The authors conclude from this figure that drift-diffusion theory fails for their film at 0.10 V, because the red curve misses the density imposed at the far interface. This does not follow. The height of the miss depends on the test as well as on the theory.

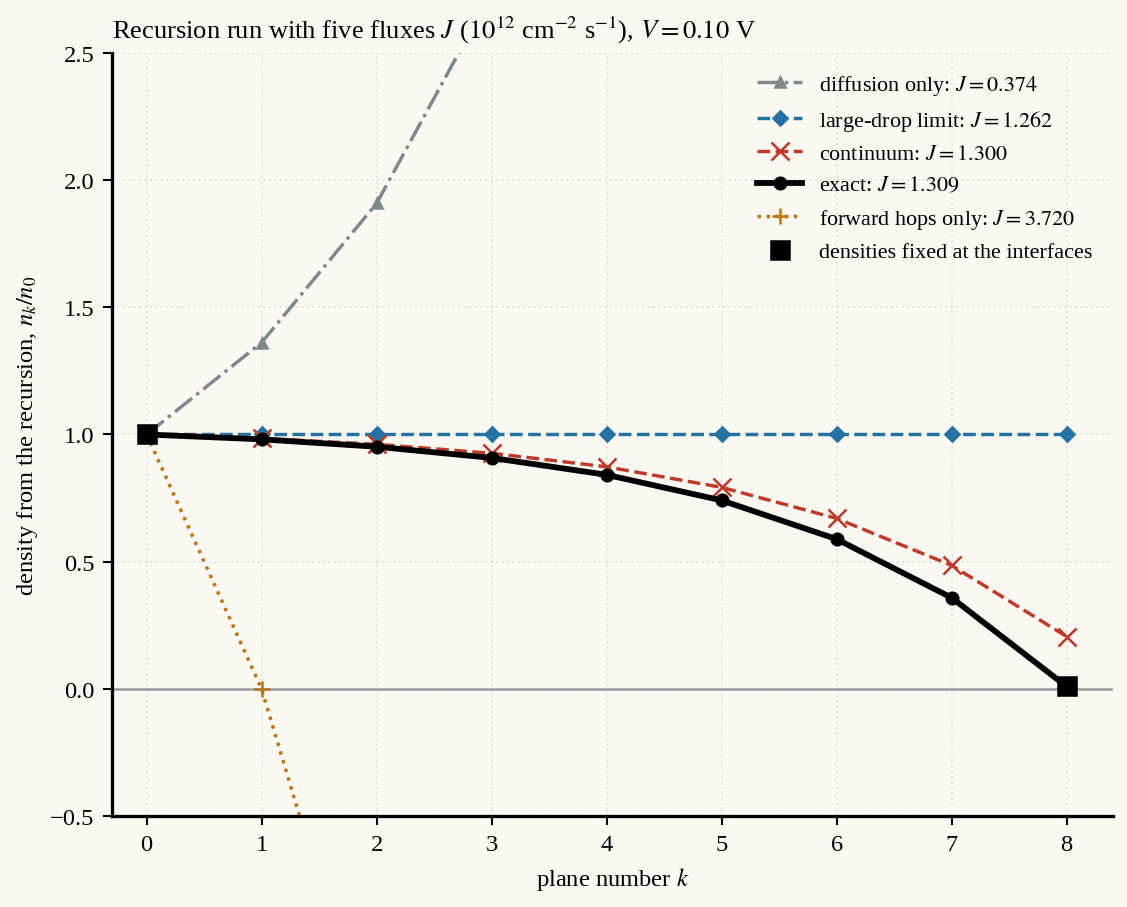

The model has copper vacancies hopping over $N=8$ identical barriers in cuprous oxide at 350 K, in a uniform field and without interactions. Each curve starts at the left square and applies

$$n_k=r\,n_{k-1}-c,\qquad r=e^{eV/(Nk_BT)}=1.51,$$

where $n_k$ is the density on plane $k$, $eV$ is the vacancy's energy drop across the film and $c$ is proportional to the trial flux $J$. Only the correct $J$ lands on the right square. An error in $c$ enters at every step, and each later step multiplies it by $r$; hence the widening gap between the red crosses and the black circles.

For a relative flux error $\epsilon$, the final miss has size

$$\frac{|\Delta n_N|}{n_0}=|\epsilon|\left(r^N-\frac{n_N}{n_0}\right)\approx 27.5\,|\epsilon| .$$

The blue run confirms the factor. Its flux is 3.6% too low, which predicts a miss of 0.99, the distance from the last diamond down to the square. Now read the height of the last red cross above the same square and divide by 27.5. The result is the continuum theory's actual flux error, and it is below one per cent.

The amplification is set almost entirely by $r^N=e^{eV/k_BT}$. Using more barriers at the same $V$ leaves it unchanged, whereas raising $V$ to 0.60 V makes it about $4\times10^8$. The same relative flux error would then miss by millions of $n_0$.

Nor is the red curve the continuum density profile. It is the discrete recursion supplied with the continuum flux. Solved with both end densities fixed, the continuum equation gives a constant plus an exponential that changes by the same factor $r$ per plane. Its profile therefore passes through every black circle. In this model, the steady density profile cannot distinguish the two descriptions; the flux can.

To support a claim of failure, the authors should:

1. Plot the ratio of exact to continuum flux against $V$, at equal end densities and fixed $N$. The ratio is $\sinh\gamma/\gamma$, with $\gamma=eV/(2Nk_BT)$; it is 1.007 at 0.10 V and 1.28 at 0.60 V.
2. Repeat the comparison for several $N$ at fixed $V$. This changes the energy drop per hop, which controls the flux error, while leaving the recursion's end-point amplification fixed.
3. State the flux error they regard as failure.